Diffusion-controlled silicide growth: thickness ratios and parabolic constants

Premises and notation

A metal film of thickness H lies on a thick silicon substrate and reacts with it according to

a M + b Si → M_aSi_b.

Three premises hold throughout this page.

(P1) The layers are flat, uniform and free of voids. Their area is fixed, so each change of volume appears as a change of thickness.

(P2) Each phase has a fixed composition and a fixed volume: V_M per atom in the metal, V_Si per atom in silicon, and V_f per formula unit in the silicide. These volumes do not depend on temperature or stress.

(P3) No atoms enter or leave the sample, and neither element dissolves in the other.

The depth z is measured downward from the original silicon surface, in a frame fixed to the unreacted substrate. Three thicknesses describe the progress of the reaction: h is the metal consumed, x is the silicide formed, and s is the silicon consumed. The metal that remains has thickness H − h.

The numbers belong to a model of cobalt on silicon. The model admits three compounds and has the assumed volumes V_M = 11 Å³, V_Si = 20 Å³, and V_f = 32 Å³ for Co₂Si, 22 Å³ for CoSi and 39 Å³ for CoSi₂. Every number derived from them is a result for this model.

Problem 1. How much silicide forms, and how much silicon is used?

A thickness h of metal has been converted to M_aSi_b. Find x and s, and evaluate the ratios for the three model compounds.

Solution. Count atoms per unit area. The consumed metal held h/V_M atoms. Each formula unit takes a of them, so the number of formula units per unit area is

n = h/(a V_M).

These units occupy a thickness x = n V_f. They contain b n silicon atoms, which occupied a thickness s = b n V_Si in the substrate. Hence

x = r h, with r = V_f/(a V_M),   (1)

s = σ h, with σ = b V_Si/(a V_M).   (2)

Dividing (2) by (1) removes the volume of the metal:

s/x = σ/r = b V_Si/V_f.   (3)

The count used no information about transport, so (1) to (3) hold whichever species moves and at whatever rate. The model gives:

Co₂Si (a = 2, b = 1): r = 1.45, σ = 0.909, s/x = 0.625
CoSi (a = 1, b = 1): r = 2, σ = 1.82, s/x = 0.909
CoSi₂ (a = 1, b = 2): r = 3.55, σ = 3.64, s/x = 1.03

Problem 2. Where do the interfaces lie?

Find the depths of the two faces of the silicide and the displacement of the free surface. Decide whether the fully reacted film stands above or below the original silicon surface.

Solution. The substrate has lost a thickness s, so the bottom of the silicide lies at z = s. The silicide extends upward by x, and the remaining metal by a further H − h. With (1) and (2),

z_bottom = σ h,   z_top = (σ − r) h.   (4)

The free surface started at z = −H and now lies at z = s − x − (H − h). It has therefore moved downward by

s + h − x = h (a V_M + b V_Si − V_f)/(a V_M).

This displacement is positive when a formula unit occupies less volume than the atoms from which it was made. The fraction of the reactant volume that is lost is 1 − V_f/(a V_M + b V_Si). In the model it is 23.8 % for Co₂Si, 29.0 % for CoSi and 23.5 % for CoSi₂.

After complete reaction h = H, and the top of the silicide is the free surface. By (3) and (4) it lies above the original silicon surface when V_f > b V_Si and below it when V_f < b V_Si. In the model, Co₂Si stands above that surface by 0.545 H and CoSi by 0.182 H, whereas CoSi₂ is recessed by 0.0909 H.

Problem 3. Why is the growth parabolic?

A single silicide grows at constant temperature T between the metal and the silicon. Let g_M and g_Si be the Gibbs energies per atom of the pure elements and g_f the Gibbs energy per formula unit of the silicide. The reaction releases G = a g_M + b g_Si − g_f > 0 per formula unit. Add two premises.

(P4) Each interface is in local equilibrium, and new silicide forms at the interfaces. Inside the layer the chemical potentials per atom obey a μ_M + b μ_Si = g_f.

(P5) Relative to the silicide lattice, species i has the flux

J_i = −[c_i D_i/(k_B T)] ∂μ_i/∂z.   (5)

Here c_M = a/V_f and c_Si = b/V_f are the number densities, k_B is Boltzmann's constant, and the diffusivities D_i are uniform across the layer.

Find x as a function of the time t.

Solution. At the top interface the silicide touches the metal, so μ_M = g_M, and (P4) gives μ_Si = g_Si − G/b. At the bottom interface it touches silicon, so μ_Si = g_Si and μ_M = g_M − G/a. The metal potential thus falls by G/a from top to bottom, and the silicon potential falls by G/b from bottom to top.

The composition is fixed, so atoms do not accumulate inside the layer and each flux is independent of z. By (5) each potential is then linear in z. Metal moves down and silicon moves up, with flux magnitudes

j_M = D_M G/(V_f k_B T x),   j_Si = D_Si G/(V_f k_B T x).

A metal atom that reaches the bottom makes 1/a of a formula unit, and a silicon atom that reaches the top makes 1/b of one. Therefore

dx/dt = V_f (j_M/a + j_Si/b) = [G/(k_B T x)] (D_M/a + D_Si/b).

Multiply by 2x and integrate from the thickness x₀ at t = 0:

x² = x₀² + K_x t,   (6)

K_x = [2G/(k_B T)] (D_M/a + D_Si/b).   (7)

Equation (6) holds as long as metal remains. Our convention is that the parabolic constant of a thickness is the time derivative of its square, so K_x = d(x²)/dt. A constant K′ defined by dx/dt = K′/x equals K_x/2.

Problem 4. How are parabolic constants converted?

(a) Find the constants K_h and K_s referred to the consumed metal and the consumed silicon. (b) Find the time at which the metal runs out. (c) Decide whether the conversion changes an activation energy. (d) Decide whether the remaining metal has a parabolic constant.

Solution. (a) Put x = r h into (6) and divide by r²:

h² = h₀² + K_h t, with h₀ = x₀/r and K_h = K_x/r².

Here h counts all the metal bound in the silicide, including that in the starting layer. In the same way s = σ h gives K_s = σ² K_h. The conversions are

K_x = [V_f/(a V_M)]² K_h,   K_s = (b V_Si/V_f)² K_x.   (8)

Each factor is the square of a thickness ratio, because each constant is the rate of change of a squared thickness. The constant referred to silicide exceeds the one referred to metal when V_f > a V_M, and is the smaller of the two when V_f < a V_M. All three model compounds fall in the first case:

Co₂Si: K_x/K_h = 2.12, K_s/K_x = 0.391
CoSi: K_x/K_h = 4, K_s/K_x = 0.826
CoSi₂: K_x/K_h = 12.6, K_s/K_x = 1.05

(b) The metal runs out when h = H, that is, when x = r H. For x₀ = 0 this happens at

t_end = H²/K_h = (r H)²/K_x.   (9)

The two forms agree because each pairs a thickness with its own constant. The mixed expression H²/K_x equals t_end/r².

(c) Suppose that K_x = K₀ exp[−E/(k_B T)] with constant K₀ and E. By (P2) the ratio r does not depend on T, so K_h = (K₀/r²) exp[−E/(k_B T)]. The prefactor changes and the activation energy E stays the same. Plotted against 1/T, the lines ln K_x and ln K_h are parallel and lie 2 ln r apart.

(d) Since dh/dt = K_h/(2h), the remaining metal obeys

d[(H − h)²]/dt = K_h (1 − H/h).

The right side changes as h grows, so the remaining thickness has no parabolic constant. A reading of remaining metal must be subtracted from H before it is squared.

Problem 5. What changes when one silicide grows from another?

The metal has been fully converted to a silicide 1, with coefficients a₁, b₁ and formula volume V₁. This layer now takes up silicon from the substrate and turns into a silicide 2, with a₂, b₂ and V₂, where b₂/a₂ > b₁/a₁. Let y be the thickness of silicide 1 consumed, x the thickness of silicide 2 formed, and Δs the silicon consumed in this step. Relate the three, and specialise to CoSi + Si → CoSi₂.

Solution. Write r₁, σ₁ and r₂, σ₂ for the ratios (1) and (2) of the two phases. Conservation of metal atoms requires a₁ y/V₁ = a₂ x/V₂. Multiplying by V_M turns this into y/r₁ = x/r₂. We call this common value h, since it is the thickness of pure metal that holds the same atoms.

The substrate supplies the difference between the silicon in the new layer and the silicon in the consumed one, so Δs/V_Si = b₂ x/V₂ − b₁ y/V₁. Together these balances give

x = (r₂/r₁) y,   Δs = (σ₂ − σ₁) y/r₁.   (10)

The step ends at y = r₁ H. At that point x = r₂ H, and the total silicon consumed is σ₁ H + (σ₂ − σ₁) H = σ₂ H. These are the values for direct reaction of the metal to silicide 2. Repeating the argument for each further step shows that the final thicknesses do not depend on the intermediate phases.

From here on, phase 1 is CoSi and phase 2 is CoSi₂. Then (10) becomes x = (V₂/V₁) y and Δs = (V_Si/V₂) x. If x grows parabolically, so do y, h and Δs, and their constants obey

K_x = (V₂/V₁)² K_y = r₂² K_h,   K_Δs = (V_Si/V₂)² K_x.   (11)

In the model V₂/V₁ = 1.77 and K_x/K_y = 3.14. The ratio K_Δs/K_x is one quarter of the ratio K_s/K_x that (8) gives for CoSi₂. The reason is that one of the two silicon atoms in each formula unit was already in the CoSi, which halves the silicon drawn from the substrate per unit of x.

Problem 6. What is K_x for CoSi₂ growing between CoSi and silicon?

Apply (P4) and (P5) to the CoSi₂ layer in the stack CoSi/CoSi₂/Si, with no metal left on top. The Gibbs energies per formula unit are g₁ and g₂, and the step releases G′ = g₁ + g_Si − g₂ > 0.

Solution. At the top interface the two silicides coexist, so μ_M + μ_Si = g₁ and μ_M + 2μ_Si = g₂. The solution is μ_Si = g₂ − g₁ and μ_M = 2g₁ − g₂. At the bottom interface μ_Si = g_Si and μ_M = g₂ − 2g_Si.

The cobalt potential therefore falls by 2G′ from top to bottom, and the silicon potential falls by G′ from bottom to top. With c_M = 1/V₂ and c_Si = 2/V₂, equation (5) gives

j_M = 2 D_M G′/(V₂ k_B T x),   j_Si = 2 D_Si G′/(V₂ k_B T x).

A cobalt atom that crosses the layer is released at the top by 2 CoSi → CoSi₂ + Co and bound at the bottom by Co + 2 Si → CoSi₂. It thus accounts for two new formula units. A silicon atom that crosses the layer is bound at the top by CoSi + Si → CoSi₂ and accounts for one. Hence dx/dt = V₂ (2 j_M + j_Si), and integration gives (6) again, now with

K_x = [4G′/(k_B T)] (2 D_M + D_Si).   (12)

For CoSi₂ growing directly between cobalt and silicon, (7) with a = 1 and b = 2 gives K_x = [G/(k_B T)] (2 D_M + D_Si). At equal temperature and diffusivities, the constant (12) is 4G′/G times this one. A parabolic constant therefore belongs to a layer together with its two neighbours. The conversions (8) and (11) change the thickness to which a constant refers within one such stack.

Problem 7. How much cobalt fits on a shallow junction?

A junction lies at a depth d = 60 nm below the original silicon surface. At least w = 20 nm of silicon must remain between the CoSi₂ and the junction, and the sheet resistance must not exceed R_max = 10 Ω per square. Assume that the junction stays at its depth during annealing and that the silicide carries the whole sheet current. The silicide has an assumed resistivity ρ = 200 Ω nm, independent of thickness.

Find the allowed range of H and the shallowest junction that permits both conditions. Then work out the geometry for H = 8 nm.

Solution. By Problem 5 the finished layer has thickness r₂ H and its bottom lies at depth σ₂ H, whatever phases came before it. The sheet resistance is ρ/(r₂ H), which sets a lower limit on H. The silicon left above the junction is d − σ₂ H, which sets an upper limit:

ρ/(r₂ R_max) ≤ H ≤ (d − w)/σ₂.   (13)

In the model the cobalt thickness must lie between 5.64 nm and 11 nm. The range shrinks to a point when the two limits meet. With σ₂/r₂ = 2V_Si/V₂ from (3), this happens at the junction depth

d_min = w + (2V_Si/V₂) ρ/R_max = 40.5 nm.   (14)

The volume of the metal has dropped out, because both conditions concern the finished silicide.

The choice H = 8 nm lies inside the range. Complete conversion to CoSi gives a layer of 16 nm with its bottom at a depth of 14.5 nm. Conversion to CoSi₂ then consumes a further 14.5 nm of silicon.

The finished layer is 28.4 nm thick. By (4) its bottom lies at a depth of 29.1 nm and its top is recessed by 0.73 nm. It leaves 30.9 nm of silicon above the junction and has a sheet resistance of 7.05 Ω per square. Each additional nanometre of cobalt would remove another 3.64 nm of that silicon.

Problem 8. How long must the junction be annealed?

A first anneal has turned the 8 nm of cobalt into CoSi and has formed no CoSi₂. A second anneal at T = 900 K is to complete the conversion. Assume that CoSi₂ grows as a continuous layer from x₀ = 0 at t = 0, under the premises of Problem 6.

A monitor wafer with a thicker CoSi layer on silicon is annealed at the same temperature, and its CoSi₂ is assumed to have the same diffusivities. Take as a made-up reading that it loses 30 nm of CoSi in 150 s, with some CoSi left over.

(a) Find K_y, K_x and K_h, and find 2 D_M + D_Si for an assumed G′ = 0.1 eV. (b) Find the time needed on the junction. (c) Find the state of the contact if the time is wrongly taken as H²/K_x. (d) Follow the bottom of the silicide during the anneal.

Solution. (a) The monitor reading is a consumed thickness of CoSi, so its square divided by the time is K_y = 6 nm²/s. The monitor and the contact have the same stack, CoSi/CoSi₂/Si, so they share their constants. Equation (11) gives

K_x = (V₂/V₁)² K_y = 18.9 nm²/s,

K_h = K_x/r₂² = 1.50 nm²/s.

Solving (12) for the diffusivities gives

2 D_M + D_Si = K_x k_B T/(4G′) = 3.66 × 10⁻¹⁴ cm²/s.

The reading fixes this sum and leaves its division between cobalt and silicon open.

(b) The conversion is complete when y = r₁ H, or equivalently when x = r₂ H or h = H. Pairing each thickness with its own constant gives

t_end = (r₁ H)²/K_y = (r₂ H)²/K_x = H²/K_h = 42.7 s.

(c) The mixed expression H²/K_x gives 3.39 s, which is too short by the factor r₂² = 12.6. At that time (6) gives x = H, so the converted fraction of the cobalt is h/H = 1/r₂, or 28.2 %. The CoSi consumed is y = (V₁/V₂) H, and 11.5 nm of CoSi still lies on top of the CoSi₂.

(d) The bottom of the silicide starts the second anneal at depth σ₁ H and advances by Δs = (V_Si/V₂) x. For 0 ≤ t ≤ t_end,

z_bottom(t) = σ₁ H + (V_Si/V₂) √(K_x t).

The advance is parabolic, with K_Δs = 4.96 nm²/s by (11). Half of it is complete at t_end/4, when the bottom lies at a depth of 21.8 nm. At t_end the CoSi is used up and the advance stops, since the model has no compound richer in silicon than CoSi₂.

The height −z above the original silicon surface is plotted against time for the free surface and the two faces of the CoSi₂, with H = 8 nm and K_x = 18.9 nm²/s at 900 K. The CoSi₂ spreads both ways from the initial CoSi/Si interface while the free surface sinks only slightly, and the CoSi between the two upper curves vanishes at t_end = 42.7 s. The bottom then rests at a depth of 29.1 nm, short of the limit d − w = 40 nm set in Problem 7.

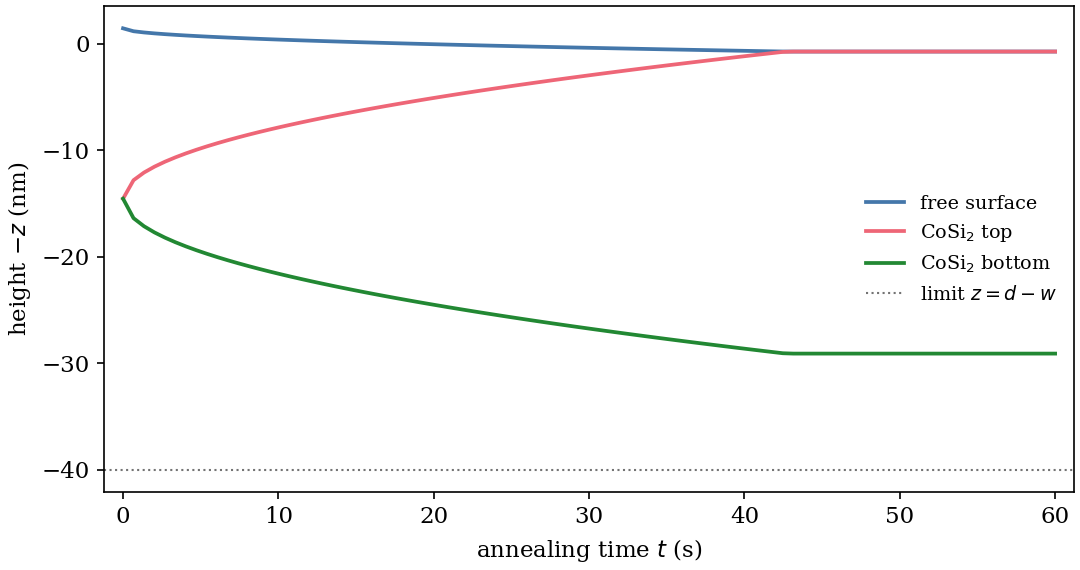

In the model, 8 nm of cobalt thus becomes 28.4 nm of CoSi₂ after a second anneal of 42.7 s at 900 K. The two anneals together consume 29.1 nm of silicon and leave 30.9 nm above the junction, so the contact meets both conditions of Problem 7.